\section{The deformed algebra}

The q-deformed rotor takes its levels from an algebra that depends on a number $q$, with $q\neq 0$ and $q^2\neq 1$. For every number or diagonal operator $n$ define the deformed number
\begin{equation}
[n]=\frac{q^{n}-q^{-n}}{q-q^{-1}},
\label{box}
\end{equation}
so that $[0]=0$, $[1]=1$, $[-n]=-[n]$, and $[n]\to n$ as $q\to1$. A bracket with one entry is a deformed number; a bracket with two entries is a commutator. Angular momenta are in units of $\hbar$. The algebra su$_q$(2) is
\begin{equation}
[J_0,J_\pm]=\pm J_\pm ,\qquad [J_+,J_-]=[2J_0].
\label{algebra}
\end{equation}

On the $2j+1$ states $|j,m\rangle$ with $J_0|j,m\rangle=m|j,m\rangle$ and $m=-j,\dots,j$, set
\begin{equation}
J_+|j,m\rangle=\sqrt{[j-m][j+m+1]}\;|j,m+1\rangle ,
\label{elements}
\end{equation}
and let the matrix of $J_-$ be the transpose of that of $J_+$. The ladder stops at both ends because $[0]=0$.

To check the second relation in (\ref{algebra}), write $C(n)=q^n+q^{-n}$ and $\lambda=q-q^{-1}$. Multiplying out (\ref{box}) gives
\begin{equation}
[a][b]=\frac{C(a+b)-C(a-b)}{\lambda^2}.
\label{product}
\end{equation}
The diagonal element of $J_+J_-$ is $[j+m][j-m+1]$, and that of $J_-J_+$ is $[j-m][j+m+1]$. By (\ref{product}) both contain $C(2j+1)$, which cancels in the difference:
\begin{equation}
\frac{C(2m+1)-C(2m-1)}{\lambda^2}=[2m][1]=[2m].
\end{equation}
The Casimir operator is $J_-J_++[J_0][J_0+1]$. Its diagonal element is
\begin{equation}
[j-m][j+m+1]+[m][m+1]=\frac{C(2j+1)-C(1)}{\lambda^2}=[j][j+1],
\label{casimir}
\end{equation}
which does not depend on $m$. The operator is therefore a multiple of the unit matrix in each representation.

For $j=1$ both non-zero elements of $J_+$ equal $\sqrt{[2]}$. The commutator $[J_+,J_-]$ then has the diagonal $([2],0,-[2])$, and the Casimir operator is $[2]$ times the unit matrix.

The rotor has the energies
\begin{equation}
E(j)=B_0\,[j][j+1],\qquad j=0,1,2,\dots
\label{rotor}
\end{equation}
with $B_0>0$. Everything so far holds for real $q$ and for $q$ on the unit circle. The choice between them decides the sign of the centrifugal term.

\section{The molecule and the sign convention}

The molecule is a model of the process gas N$_2$: two atoms of mass 14.003 amu, joined by a harmonic bond. The bond length $r_e=1.1$ \AA{} and the vibrational wavenumber $\tilde\nu=2400$ cm$^{-1}$ are assumed parameters of this model. The rotation carries all the angular momentum, and the bond length sits at the minimum of the effective potential, so zero-point motion is left out.

Let $\mu$ be the reduced mass, $\omega=2\pi c\tilde\nu$ and $x=j(j+1)$. With $r=r_e(1+u)$ and $B=\hbar^2/(2\mu r_e^2)$, the effective potential is
\begin{equation}
U(u)=\frac{Bx}{(1+u)^2}+\frac{(\hbar\omega)^2}{4B}\,u^2 .
\label{bond}
\end{equation}
The second term is $\mu\omega^2r_e^2u^2/2$ with $\mu r_e^2=\hbar^2/(2B)$ inserted. To first order in $u$ the first term is $Bx(1-2u)$. The minimum then lies at $u=4B^2x/(\hbar\omega)^2$, and the energy there is
\begin{equation}
E=Bx-Dx^2+\dots,\qquad D=\frac{4B^3}{(\hbar\omega)^2}.
\label{elastic}
\end{equation}

This fixes the convention: $D$ is the coefficient of $-j^2(j+1)^2$, and it is positive when rotation stretches the bond. The model has $B/hc=1.99$ cm$^{-1}$ and $D/h=164$ kHz.

\section{Wrong attempt: a real $q$}

\textbf{This section contains an error and ends in a wrong answer.}

\begin{quote}
\textbf{Step 1.} The operator $J_-$ must be the adjoint of $J_+$, so the square roots in (\ref{elements}) must be real. This requires $[n]>0$ for every $n\geq1$. Therefore $q$ is real, $q=e^{\eta}$ with $\eta>0$, and $[n]=\sinh(\eta n)/\sinh\eta$.

\textbf{Step 2.} The levels (\ref{rotor}) become
\begin{equation}
E(j)=B_0\,\frac{\cosh\eta(2j+1)-\cosh\eta}{2\sinh^2\eta}.
\label{wronglevels}
\end{equation}
Since $(2j+1)^2=1+4x$, the numerator has the series
\begin{equation}
\cosh\eta(2j+1)-\cosh\eta=\sum_{n\ge1}\frac{\eta^{2n}}{(2n)!}\left[(1+4x)^n-1\right].
\label{series}
\end{equation}

\textbf{Step 3.} The terms linear in $x$ add up to $2\eta\sinh\eta\;x$. The coefficient of $x$ in the energy is thus $B=B_0\,\eta/\sinh\eta$. To leading order in $\eta$ the coefficient of $x^2$ is $B\eta^2/3$, so
\begin{equation}
E(j)=Bx+\frac{B\eta^2}{3}\,x^2+\dots
\label{wrongexpansion}
\end{equation}

\textbf{Step 4.} The strength of the deformation follows from the size of the centrifugal coefficient, $B\eta^2/3=4B^3/(\hbar\omega)^2$, which gives $\eta=2\sqrt3\,B/(\hbar\omega)$.

\textbf{Wrong answer.} The level $j=20$ lies at 836.70 cm$^{-1}$, and the deformed rotor has $D=-B\eta^2/3$.
\end{quote}

\section{The symptom}

The rigid rotor with the same $B$ has its level $j=20$ at 835.74 cm$^{-1}$. The attempt puts the level above this value, and the elastic bond forbids that. The rigid energy $Bx$ is the value of $U$ at $u=0$, and a minimum over $u$ cannot exceed it. For $x>0$ the slope of $U$ at $u=0$ is $-2Bx$, which is not zero, so the minimum is strictly lower:
\begin{equation}
\min_u U(u)<Bx\qquad (j\geq1).
\label{bound}
\end{equation}

The truncation in (\ref{wrongexpansion}) is not to blame. Every power of $x$ in (\ref{series}) has a positive coefficient, so the full expression (\ref{wronglevels}) exceeds its linear part $Bx$ for every $j\geq1$ and every $\eta>0$. No real $q\neq1$ with $q>0$ can satisfy (\ref{bound}), since $q\to1/q$ leaves every $[n]$ unchanged.

A second check needs no value of $B$. From (\ref{rotor}),
\begin{equation}
\frac{E(2)}{E(1)}=\frac{[2][3]}{[1][2]}=[3]=q^2+1+q^{-2}.
\label{ratio}
\end{equation}
The rigid rotor has the ratio 3. By (\ref{elastic}) the elastic bond has $3-12D/B$ to first order in $D/B$, which is below 3. A real $q=e^\eta$ gives $1+2\cosh2\eta$, which is above 3.

\section{The faulty line}

The error is in Step 1: ``This requires $[n]>0$ for every $n\geq1$. Therefore $q$ is real.'' The square roots in (\ref{elements}) do not contain every $n$. For $m=-j,\dots,j-1$ both $j-m$ and $j+m+1$ lie between 1 and $2j$. Positivity is thus needed up to $n=2j$ for the highest level in use, and no further.

A phase $q=e^{i\tau}$ with $\tau>0$ gives
\begin{equation}
[n]=\frac{\sin\tau n}{\sin\tau},
\label{sine}
\end{equation}
which is real, and positive for $1\le n\le2j$ if $2j\tau<\pi$. Under this condition $J_-$ is the adjoint of $J_+$ for a phase as well. The adjoint condition therefore admits both kinds of $q$, and the choice has to come from the sign of $D$.

Step 4 carried the error along by matching sizes. With the signs kept, comparing (\ref{wrongexpansion}) with (\ref{elastic}) gives
\begin{equation}
\frac{\eta^2}{3}=-\frac{D}{B}=-\frac{4B^2}{(\hbar\omega)^2},
\end{equation}
which no real $\eta$ fulfils. The solution is imaginary, $\eta=\pm i\tau$, and then $q=e^{\eta}$ is a phase.

\section{The mended derivation}

Take $q=e^{i\tau}$ with $\tau>0$ and $(2j+1)\tau<\pi$ for every level in use. This is slightly stronger than the adjoint condition and also serves the bound below. Equations (\ref{rotor}) and (\ref{sine}) give
\begin{equation}
E(j)=B_0\,\frac{\sin(\tau j)\,\sin(\tau(j+1))}{\sin^2\tau}
=B_0\,\frac{\cos\tau-\cos\tau s}{2\sin^2\tau},\qquad s=2j+1=\sqrt{1+4x}.
\label{levels}
\end{equation}

To expand in $x$, treat $x$ as continuous and use $ds/dx=2/s$:
\begin{equation}
\frac{dE}{dx}=\frac{B_0\,\tau}{\sin^2\tau}\,\frac{\sin\tau s}{s}.
\label{slope}
\end{equation}
At $x=0$, where $s=1$, this is the coefficient of $j(j+1)$:
\begin{equation}
B=B_0\,\frac{\tau}{\sin\tau}.
\label{B}
\end{equation}
Another derivative gives
\begin{equation}
\frac{d^2E}{dx^2}=\frac{2B_0\,\tau}{\sin^2\tau}\,\frac{\tau s\cos\tau s-\sin\tau s}{s^3}.
\end{equation}
Half of its value at $s=1$ is $-D$. Dividing by (\ref{B}) leaves
\begin{equation}
\frac{D}{B}=1-\tau\cot\tau=\frac{\tau^2}{3}+\dots
\label{DB}
\end{equation}
The series follows from $\tau\cot\tau=1-\tau^2/3-\dots$. The result is
\begin{equation}
E(j)=B\,j(j+1)-D\,j^2(j+1)^2+\dots,\qquad D=\frac{B\tau^2}{3}\ \mbox{to leading order in }\tau .
\label{result}
\end{equation}

The whole expression obeys the bound that the attempt violated. With $B$ in place of $B_0$, the slope (\ref{slope}) reads
\begin{equation}
\frac{dE}{dx}=B\,\frac{\sin(\tau s)/(\tau s)}{\sin(\tau)/\tau}.
\end{equation}
The function $\sin y/y$ decreases for $0<y<\pi$, so the slope is smaller than $B$ for $s>1$ and $\tau s<\pi$. Since $E=0$ at $x=0$, it follows that $E(j)<Bx$ for $j\geq1$. The ratio (\ref{ratio}) becomes $1+2\cos2\tau$, which is below 3. To leading order it is $3-4\tau^2$, in agreement with $3-12D/B$.

Matching (\ref{result}) to (\ref{elastic}), now with the signs, gives
\begin{equation}
\tau=\frac{2\sqrt3\,B}{\hbar\omega}.
\label{tau}
\end{equation}
For the model molecule $\tau=2.87$ mrad. The condition $(2j+1)\tau<\pi$ then reads $2j+1<1094$, which the levels used below satisfy.

One parameter $\tau$ has now been matched to one coefficient. The next coefficient shows how far the agreement goes. Inserting $u=\tau^2x/3$ into the term $3Bxu^2$ of (\ref{bond}) gives $B\tau^4x^3/3$ for the elastic bond. The correction to $u$ is of order $x^2$ and changes the minimum first at order $x^4$. The expansion of (\ref{levels}) has $2B\tau^4x^3/45$ to leading order in $\tau$. The rotor and the elastic bond thus agree through $x^2$ and differ from $x^3$ on.

\section{The size of the error}

Both versions are compared at the same $B$ and the same strength, $\eta=\tau$. With (\ref{B}) and its counterpart for real $q$,
\begin{equation}
E_{\rm phase}=B\,\frac{\sin(\tau j)\sin(\tau(j+1))}{\tau\sin\tau},\qquad
E_{\rm real}=B\,\frac{\sinh(\tau j)\sinh(\tau(j+1))}{\tau\sinh\tau}.
\end{equation}
The terms $Bx$ cancel in the difference and the quadratic terms add:
\begin{equation}
E_{\rm real}-E_{\rm phase}=2D\,j^2(j+1)^2+\dots
\label{error}
\end{equation}
To this order the error is twice the centrifugal shift itself. Leaving out the shift altogether, as in the rigid rotor, costs half as much.

The table lists the rigid energy and the shifts from it, all divided by $hc$ and in cm$^{-1}$. The elastic column comes from the numerical minimum of (\ref{bond}).

\begin{center}
\begin{tabular}{rrrrr}
\hline
$j$ & rigid $Bx$ & elastic bond & $q=e^{i\tau}$ & $q=e^{\tau}$ (wrong)\\
\hline
10 & $218.88$ & $-0.066$ & $-0.066$ & $0.066$\\
20 & $835.74$ & $-0.962$ & $-0.965$ & $0.966$\\
30 & $1850.56$ & $-4.696$ & $-4.727$ & $4.737$\\
\hline
\end{tabular}
\end{center}

The correct level $j=20$ of the deformed rotor is at 834.77 cm$^{-1}$. The attempt is too high by 1.93 cm$^{-1}$, or 0.23 percent of the level energy.

Which choice of $q$ follows the stretching bond? The figure shows the shifts from the rigid energy $Bx$ against $j$, drawn as a continuous variable, for both versions at the same $B/hc=1.99$ cm$^{-1}$ and $\tau=2.87$ mrad, with the elastic bond marked at the three levels of the table. The marks lie close to the falling curve of $q=e^{i\tau}$, while the curve of real $q$ rises away from them.

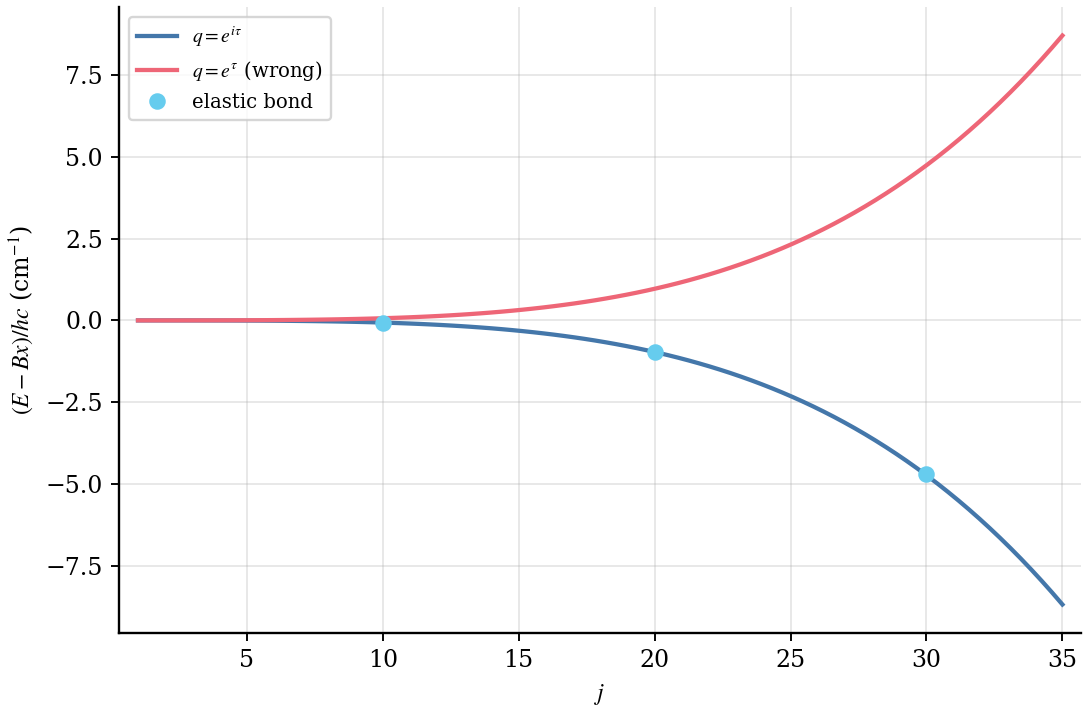

The error also reaches the spacing between levels two steps apart. From (\ref{levels}) and (\ref{B}), with $y=2j+3$,
\begin{equation}
E(j+2)-E(j)=\frac{2B}{\tau}\cos\tau\,\sin\tau y .
\label{spacing}
\end{equation}
Real $q$ replaces $\cos$ and $\sin$ by $\cosh$ and $\sinh$. The spacing is then too large by $2Dy(y^2+3)$ to leading order in $\tau$. Starting from $j=20$, the correct spacing is 170.69 cm$^{-1}$ and the attempt gives 171.56 cm$^{-1}$.

Dividing the spacing by $y$ exposes the sign. For the rigid rotor the quotient is $2B$ at every $j$. For $q=e^{i\tau}$ it falls as $j$ rises, because $\sin(\tau y)/y$ decreases for $\tau y<\pi$. For real $q$ it rises, because $\sinh(\tau y)/y$ increases.